# The neutral Ising wall, from energy density to a strained BaTiO$_3$ film

**Lecturer:** Take a ferroelectric film with its normal along $z$ and a wall with its normal along $x$, in the film plane. The polarisation has one component, $\mathbf P=(0,0,P(x))$, so it reverses by passing through zero. That defines an Ising wall. The free-energy density is

$$f=-\frac a2P^2+\frac b4P^4+\frac g2\left(\frac{dP}{dx}\right)^2,\qquad a,b,g>0 .$$

The coefficients belong to a fixed temperature and a fixed in-plane strain, and they are the same at every $x$. The film is laterally unbounded and lies between ideal, short-circuited electrodes that touch it.

## Problem 1: What does the wall cost relative to a domain?

*Show that the wall creates no electric field, find the uniform states, and write the energy density in excess of theirs.*

**Student:** I object to $f$ already. The polarisation flips across the wall, so there must be bound charge there, and you have left out its field energy.

**Lecturer:** Compute the charge density:

$$\rho_b=-\nabla\cdot\mathbf P=-\frac{\partial P(x)}{\partial z}=0 .$$

The polarisation varies along $x$ but points along $z$. This is what "neutral" means.

**Student:** The top and bottom faces still carry charge, and its sign changes at the wall.

**Lecturer:** They do, and the electrodes compensate it. With no free charge in the film, the potential obeys $\varepsilon_0\nabla^2\phi=\nabla\cdot\mathbf P=0$. It vanishes on both electrodes and stays bounded along the film, so $\phi=0$ throughout. There is no field energy to add.

**Student:** Then the uniform states follow from $-aP+bP^3=0$. The root $P=0$ has curvature $-a<0$, so it is a maximum. The minima are

$$P=\pm P_0,\qquad P_0^2=\frac ab,\qquad f(\pm P_0)=-\frac{a^2}{4b}.$$

**Lecturer:** For $a\le0$ the minimum is $P=0$, and $P_0$ goes to zero continuously as $a\to0^+$. That is the second-order transition, and it rests on $b>0$.

**Student:** But the integral of $f$ over an infinite domain diverges to minus infinity. How can a wall have a finite energy?

**Lecturer:** Define the wall energy as the excess over a uniform domain. Subtracting $f(\pm P_0)$ completes a square:

$$w=f+\frac{a^2}{4b}=\frac b4\left(P_0^2-P^2\right)^2+\frac g2\left(\frac{dP}{dx}\right)^2 .$$

Both terms vanish in the domains. The wall energy per area is $s=\int_{-\infty}^{\infty}w\,dx$.

## Problem 2: How low can the energy go?

*Find a lower bound on $s$ for every continuous, piecewise smooth profile that runs from $-P_0$ at $x\to-\infty$ to $+P_0$ at $x\to+\infty$.*

**Student:** I would write down the Euler–Lagrange equation and solve it.

**Lecturer:** That gives a stationary profile, and you would then have to prove that it is a minimum. A second square settles both questions. Set

$$A=\sqrt{\frac b2}\,\left(P_0^2-P^2\right),\qquad B=\sqrt g\,\frac{dP}{dx}.$$

Then

$$w=\frac{A^2+B^2}{2}=\frac{(A-B)^2}{2}+AB .$$

**Student:** The product $AB$ still contains the unknown profile.

**Lecturer:** Its integral depends on the end points alone, because $(dP/dx)\,dx=dP$:

$$\int_{-\infty}^{\infty}AB\,dx=\sqrt{\frac{gb}{2}}\int_{-P_0}^{P_0}\left(P_0^2-P^2\right)dP=\frac43\sqrt{\frac{gb}{2}}\,P_0^3 .$$

**Student:** What if the profile overshoots $P_0$ and comes back? Then $AB$ changes sign.

**Lecturer:** The integral keeps the sign, so the contributions of the way out and the way back cancel. The identity for $w$ holds for either sign of $AB$. Since $(A-B)^2\ge0$,

$$s\ \ge\ \frac43\sqrt{\frac{gb}{2}}\,P_0^3 ,$$

with equality when $A=B$ at every point where the slope exists.

## Problem 3: Which profile reaches the bound, and how wide is it?

*Solve $A=B$ and state a width.*

**Student:** The condition is first order:

$$\frac{dP}{dx}=\sqrt{\frac{b}{2g}}\,\left(P_0^2-P^2\right).$$

With $P=P_0t$ it becomes

$$\frac{dt}{dx}=\frac{1-t^2}{\xi},\qquad \frac1\xi=P_0\sqrt{\frac{b}{2g}}=\sqrt{\frac{a}{2g}} .$$

**Lecturer:** A continuous profile between $-P_0$ and $P_0$ crosses zero somewhere. Put the origin there and integrate from $t=0$: $\operatorname{artanh}t=x/\xi$. Hence

$$P(x)=P_0\tanh\frac x\xi,\qquad \xi=\sqrt{\frac{2g}{a}} .$$

**Student:** You have dropped the second-order equation. Does this profile satisfy it?

**Lecturer:** Differentiate twice:

$$g\frac{d^2P}{dx^2}=-\frac{2g}{\xi^2}\,P\left(1-\frac{P^2}{P_0^2}\right)=-aP+bP^3 .$$

That is the Euler–Lagrange equation of $f$.

**Student:** And the width? The hyperbolic tangent never reaches its limits.

**Lecturer:** So a width needs a convention. The tangent at the centre has slope $P_0/\xi$ and meets $\pm P_0$ at $x=\pm\xi$. I define the full width as $2\xi$. At its edges, $|P|/P_0=\tanh 1=$ 0.762.

## Problem 4: What is the energy, and would a straight ramp do as well?

*Express the minimum energy in $a$, $b$, $g$. Then compare it with the best linear ramp, $P=P_0x/L$ for $|x|<L$ and $P=\pm P_0$ outside.*

**Student:** Inserting $P_0=\sqrt{a/b}$ in the bound gives

$$s=\frac43\sqrt{\frac{gb}{2}}\left(\frac ab\right)^{3/2}=\frac{2\sqrt2}{3}\,\frac{\sqrt g\,a^{3/2}}{b}.$$

But a ramp also joins the two domains, and I can choose $L$ freely. Why bother with a hyperbolic tangent?

**Lecturer:** Compute what the ramp costs. The gradient term gives

$$\frac g2\,\frac{P_0^2}{L^2}\,2L=\frac{gP_0^2}{L}.$$

For the local term, substitute $v=x/L$:

$$\frac b4P_0^4L\int_{-1}^{1}(1-v^2)^2\,dv=\frac b4P_0^4L\cdot\frac{16}{15}=\frac{4}{15}\,bP_0^4L .$$

**Student:** A short ramp pays for its slope, and a long one pays for unpolarised material. Setting the derivative with respect to $L$ to zero gives

$$L^2=\frac{15g}{4bP_0^2}=\frac{15g}{4a},\qquad s_{\rm ramp}=\frac{4}{\sqrt{15}}\,\frac{\sqrt g\,a^{3/2}}{b}.$$

**Lecturer:** Divide by the minimum: $s_{\rm ramp}/s=\sqrt{6/5}=$ 1.10. The best ramp costs more, as the bound requires.

**Student:** Do slope and unpolarised material share the cost equally in the true wall as well?

**Lecturer:** Yes, and point by point, because $A=B$ makes $A^2/2=B^2/2$. The same equality gives a form that we need next:

$$s=\int_{-\infty}^{\infty}A^2\,dx=\frac{a^2}{2b}\int_{-\infty}^{\infty}\operatorname{sech}^4\frac x\xi\,dx=\frac23\,\frac{a^2}{b}\,\xi ,$$

since the integral equals $4\xi/3$.

## Problem 5: A compressively strained BaTiO$_3$ film

*Find the polarisation, width and energy of the wall at in-plane misfit strains $u=$ −0.01 and $u=$ −0.015, at 300 K. Compare the width with the lattice spacing.*

**Lecturer:** Measure $u$ from the in-plane lattice constant of tetragonal BaTiO$_3$, 3.994 Å at 300 K (compiled value, listed by Wikipedia). With the wall normal along an in-plane cell axis, the lattice planes are spaced by $d=(1+u)\,d_{\rm bulk}$.

The Landau coefficients are assumed model parameters. I take $a=a_0-\kappa u$, so compression, $u<0$, raises $a$. The assumed values are:

- $a_0=$ 10⁸ J m/C²
- $\kappa=$ 3 × 10¹⁰ J m/C²
- $b=$ 4 × 10⁹ J m⁵/C⁴
- $g=$ 10⁻¹⁰ J m³/C²

Both $b$ and $g$ are held fixed as the strain changes. The positive $b$ makes the transition second order.

**Student:** I can predict the trend. Compression raises $a$ and narrows the wall. A narrower wall contains less unpolarised material, so it must be cheaper.

**Lecturer:** Put the numbers into the formulas.

| Quantity | $u=$ −0.01 | $u=$ −0.015 |
|---|---|---|
| $a$ (J m/C²) | 4.00 × 10⁸ | 5.50 × 10⁸ |
| $P_0=\sqrt{a/b}$ (C/m²) | 0.316 | 0.371 |
| $2\xi=2\sqrt{2g/a}$ (nm) | 1.41 | 1.21 |
| $d$ (nm) | 0.395 | 0.393 |
| $2\xi/d$ | 3.58 | 3.07 |
| $s$ (mJ/m²) | 18.9 | 30.4 |

**Student:** The wall does get narrower, but its energy rises by a factor of 1.61. Where did my argument fail?

**Lecturer:** You kept the cost per volume fixed. In $s=\tfrac23(a^2/b)\,\xi$ the energy density grows as $a^2$, while the width shrinks as $a^{-1/2}$. The product grows as $a^{3/2}$.

This product of a growing energy density and a shrinking width is the area under $w=A^2=(a^2/2b)\operatorname{sech}^4(x/\xi)$, plotted across the wall for both strains with $b=$ 4 × 10⁹ J m⁵/C⁴ and $g=$ 10⁻¹⁰ J m³/C² held fixed. Stronger compression makes the peak narrower but raises it from 20 to 37.8 J/cm³, and the area $s$ grows.

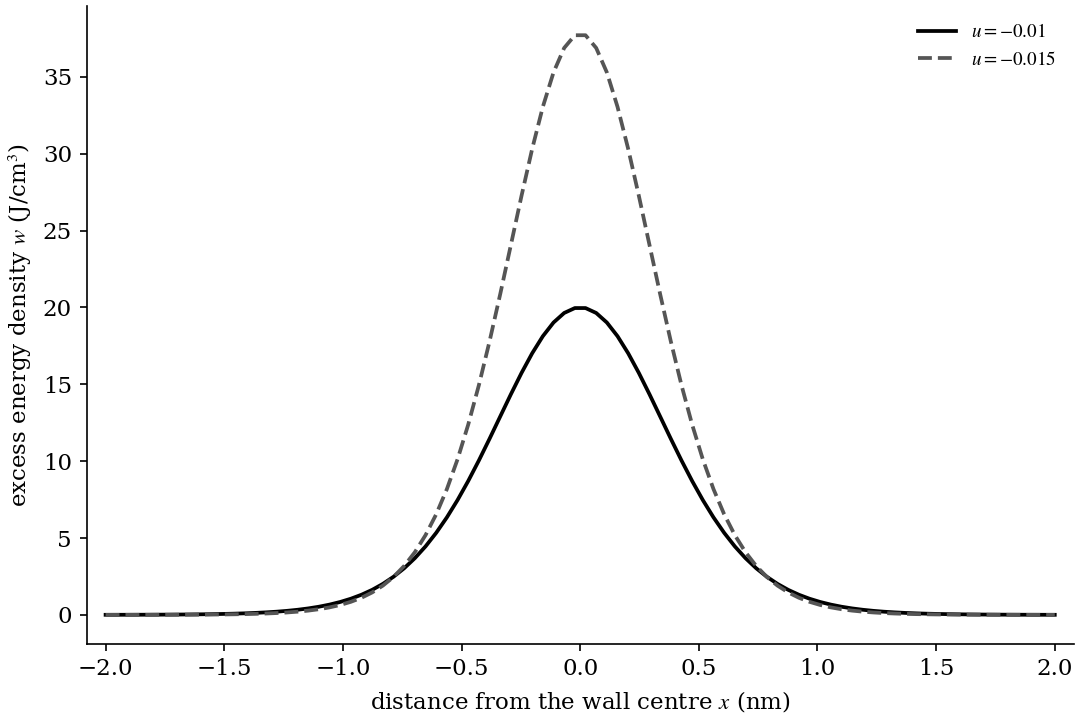

**Student:** Then I attack the width. At the first strain it spans 3.58 lattice spacings. You integrated over a continuum, but the film consists of planes.

**Lecturer:** Test that within the model. Put $P_n=P_0\tanh(nd/\xi)$ on planes at $x=nd$, replace the integral by a sum with step $d$, and replace the slope by $(P_{n+1}-P_n)/d$. With $r=d/\xi$ and $t_n=\tanh(nr)$, the energy becomes

$$s_{\rm planes}=\frac{a^2\xi}{4b}\sum_{n=-\infty}^{\infty}\left[r\left(1-t_n^2\right)^2+\frac{(t_{n+1}-t_n)^2}{r}\right].$$

At $u=$ −0.01 the sum gives 18.7 mJ/m², which is 1.0 % below the continuum value.

**Student:** Is that the lowest energy the planes can have?

**Lecturer:** It is an upper bound on it, because the sampled profile is one of the profiles the planes may take. For the model film at $u=$ −0.01, the continuum result is therefore a wall of full width 1.41 nm and energy 18.9 mJ/m², separating domains with polarisations $\pm$0.316 C/m².